## Appendix: Break-up of a buried seam void into a string of cavities

### Premises and conventions

A long seam void in a model metal line is a cylinder of radius $r$ along $z$. The surface energy $\gamma$ is isotropic, and atoms move by surface diffusion alone. The void is empty. Stress, electric current and grain boundaries are left out of the model.

The unit normal $\mathbf n$ points out of the void into the metal. The curvature $H=\nabla\cdot\mathbf n$ is the sum of the two principal curvatures, so the unperturbed void has $H=1/r$. The metal lies on the outer side of this surface. Relative to a flat surface, its atoms therefore have the chemical potential

$$\mu=-\gamma\Omega H ,$$

where $\Omega$ is the atomic volume. With surface diffusivity $D_s$ and areal density $\nu$ of mobile atoms, the surface flux is

$$\mathbf J=-\frac{D_s\nu}{k_BT}\nabla_s\mu .$$

Where the flux diverges, metal is removed and the void boundary advances along $\mathbf n$ at the speed $v_n=\Omega\,\nabla_s\cdot\mathbf J$. Inserting $\mathbf J$ and $\mu$ gives

$$v_n=B\,\nabla_s^2H,\qquad B=\frac{D_s\nu\gamma\Omega^2}{k_BT}. \tag{1}$$

The void radius is $10$ nm and the anneal temperature is 400 °C, or 673.15 K. The assumed material parameters are $D_s=$ 10⁻⁸ cm²/s, $\nu=$ 15 nm⁻², $\gamma=$ 1.5 J/m² and $\Omega=$ 0.012 nm³. They give $B=$ 3.49 × 10⁵ nm⁴/s. All rates and times below belong to this model line.

The test undulation has wavelength $2\pi\sqrt2\,r=$ 88.9 nm and initial amplitude 0.1 nm. It is followed for 0.2 s.

### Wrong attempt

**This derivation contains an error, and its conclusion is false.**

> Let the void radius be $R(z,t)=r+\delta(z,t)$ with $\delta=\varepsilon(t)\cos kz$ and $\varepsilon\ll r$. The circular cross-section contributes the curvature $1/r$, and the profile along the axis contributes $-\delta_{zz}$. Hence
>
> $$H=\frac1r-\delta_{zz}=\frac1r+k^2\delta. \tag{W1}$$
>
> The constant $1/r$ has no gradient. To first order, equation (1) becomes
>
> $$\delta_t=B\,\partial_z^2(k^2\delta)=-Bk^4\delta. \tag{W2}$$
>
> Every undulation decays at the rate $Bk^4$, so the seam void is stable and stays continuous. For the test undulation $k^2=1/(2r^2)$, and the decay rate is $B/(4r^4)=$ 8.72 s⁻¹. The amplitude falls from 0.1 nm to 0.0175 nm.

### The symptom

Equation (1) fixes the direction in which the surface area $A$ can change. The first variation of area is $\int H v_n\,dA$. On a periodic surface, integration by parts then gives

$$\frac{dA}{dt}=B\int H\,\nabla_s^2H\,dA=-B\int|\nabla_sH|^2\,dA\le0. \tag{2}$$

The area cannot grow. The void volume is also constant, because the integral of $v_n$ over a period vanishes.

The wrong attempt can be tested against this. An undulated void with the same volume per length as the cylinder has the profile

$$R=\bar r+\varepsilon\cos kz,\qquad \bar r=\sqrt{r^2-\varepsilon^2/2}=r-\frac{\varepsilon^2}{4r}+O(\varepsilon^4).$$

Its area per length is the average of $2\pi R\sqrt{1+R_z^2}$ over one period. The reduced mean radius contributes $-\pi\varepsilon^2/(2r)$, and the slope contributes $+\pi rk^2\varepsilon^2/2$. To second order, the area per length in excess of $2\pi r$ is

$$\Delta a=\frac{\pi\varepsilon^2}{2r}\left(k^2r^2-1\right). \tag{3}$$

For $kr<1$ this excess is negative: the undulated void has less surface than the straight one. If such an undulation decayed, the area would have to rise. Inserting $\dot\varepsilon=-Bk^4\varepsilon$ from (W2) into the time derivative of (3) gives

$$\frac{d\,\Delta a}{dt}=\frac{\pi Bk^4\varepsilon^2}{r}\left(1-k^2r^2\right)>0\qquad(kr<1),$$

which contradicts (2). The test undulation has $kr=1/\sqrt2$ and falls in this range.

### The faulty line

The error is in (W1). The azimuthal curvature belongs to the local radius $R$, not to the initial radius $r$:

$$\frac1R=\frac1{r+\delta}=\frac1r-\frac{\delta}{r^2}+O(\delta^2).$$

The attempt kept $1/r$ and dropped $-\delta/r^2$. This term is of the same order in $\delta$ as the axial term $k^2\delta$, and it has the opposite sign. At a neck, where $\delta<0$, it raises $H$ and lowers $\mu$. For $kr<1$ this term outweighs the axial one, so atoms flow towards the neck and fill it, which narrows the void further.

### Mended derivation

For an axisymmetric void of any profile, the curvature is

$$H=\frac{1}{R\sqrt{1+R_z^2}}-\frac{R_{zz}}{(1+R_z^2)^{3/2}} .$$

With $v_n=R_t/\sqrt{1+R_z^2}$, equation (1) reads

$$R_t=\frac BR\,\partial_z\!\left(\frac{R}{\sqrt{1+R_z^2}}\,\partial_zH\right). \tag{4}$$

The slope enters $H$ through its square, so it drops out at first order:

$$H=\frac1r-\frac{\delta}{r^2}-\delta_{zz}=\frac1r+\left(k^2-\frac1{r^2}\right)\delta. \tag{5}$$

Since $\partial_zH$ is already of first order, the factors in front of it in (4) take their values for the straight cylinder. Thus $\delta_t=B\,\partial_z^2H$, and $\delta\propto e^{\sigma t}$ with

$$\sigma=Bk^2\left(\frac1{r^2}-k^2\right). \tag{6}$$

Undulations grow when $kr<1$, that is, when their wavelength satisfies

$$\lambda>2\pi r .$$

**Fastest mode.** With $x=kr$, completing the square in (6) gives

$$\frac{\sigma r^4}{B}=x^2-x^4=\frac14-\left(x^2-\frac12\right)^2 .$$

The maximum lies at $x^2=1/2$, so

$$\lambda_m=2\pi\sqrt2\,r,\qquad \sigma_m=\frac{B}{4r^4}. \tag{7}$$

**Modes that vary around the circumference.** For $\delta\propto\cos m\theta\cos kz$ with integer $m$, the first-order change of curvature is $[k^2+(m^2-1)/r^2]\,\delta$. The surface Laplacian multiplies it by $-(k^2+m^2/r^2)$. The growth rate is therefore

$$\sigma_m^{(\theta)}=-B\left(k^2+\frac{m^2}{r^2}\right)\left(k^2+\frac{m^2-1}{r^2}\right).$$

For $m\ge1$ neither bracket is negative, so none of these modes grows. The axisymmetric mode in (7) is the fastest of all linear modes.

**Check against the symptom.** With (6), the time derivative of (3) becomes

$$\frac{d\,\Delta a}{dt}=-\frac{\pi Bk^2\varepsilon^2}{r^3}\left(1-k^2r^2\right)^2\le0 .$$

The right-hand side of (2), evaluated per length with (5), gives the same expression. The contradiction is gone.

**Final cavities.** Suppose that the fastest mode sets the spacing, that each wavelength closes into one cavity, and that each cavity relaxes to a sphere of radius $a$. Conservation of void volume then requires

$$\frac{4\pi}{3}a^3=\pi r^2\lambda_m ,$$

and hence

$$a=\left(\frac{3\pi}{\sqrt2}\right)^{1/3}r. \tag{8}$$

The numerical factor is 1.88. The diameter $2a$ is smaller than the spacing $\lambda_m$, so neighbouring spheres do not touch. Their area divided by that of the original cylinder is $2a^2/(r\lambda_m)=$ 0.797. The string of cavities therefore has less surface than the seam void, as (2) demands.

### Size of the error

Subtracting (W2) from (6) shows that the slip lowers the growth rate by

$$\Delta\sigma=\frac{Bk^2}{r^2}.$$

The table compares the two rates for the model line.

| Wavelength | Wrong $\sigma r^4/B$ | Mended $\sigma r^4/B$ | Wrong $\sigma$ (s⁻¹) | Mended $\sigma$ (s⁻¹) |
|---|---:|---:|---:|---:|
| $\pi r$ | $-16$ | $-12$ | −558 | −418 |
| $2\pi r$ | $-1$ | $0$ | −34.9 | 0 |
| $2\pi\sqrt2\,r$ | $-1/4$ | $+1/4$ | −8.72 | 8.72 |
| $4\pi r$ | $-1/16$ | $+3/16$ | −2.18 | 6.54 |

At the fastest wavelength the wrong rate has the right magnitude and the wrong sign. A comparison of magnitudes at that wavelength would not reveal the slip.

The mended rate rises to a maximum at the fastest mode and returns to zero at $kr=1$, whereas the wrong rate falls steadily from zero. Both are plotted against $kr$ for axisymmetric undulations, in units of $B/r^4$, so the curves do not depend on the void radius or the material parameters.

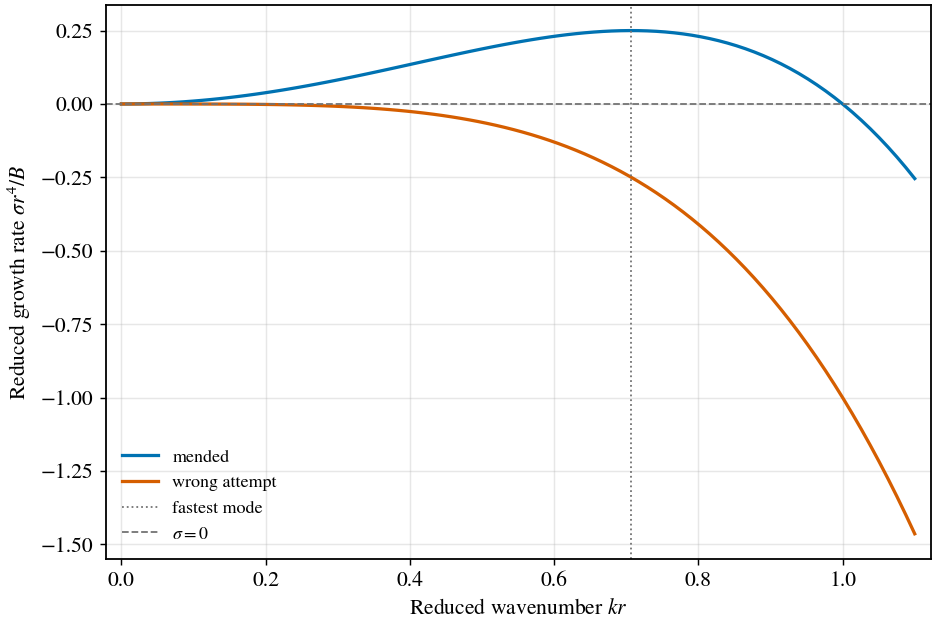

After 0.2 s the test undulation has these amplitudes:

- **Wrong attempt:** 0.0175 nm, a decay towards the straight cylinder.
- **Mended derivation:** 0.571 nm, growth with the time constant $1/\sigma_m=$ 0.115 s.

The mended amplitude is still below a tenth of $r$. The two predictions differ by the factor

$$\exp\!\left(\frac{Bt}{2r^4}\right),$$

which equals 32.7 here.

The predicted end states differ as well. The wrong attempt leaves one continuous void of radius 10 nm. Under the premises of (8), the mended result is a string of separate spherical cavities of radius 18.8 nm, with centres 88.9 nm apart.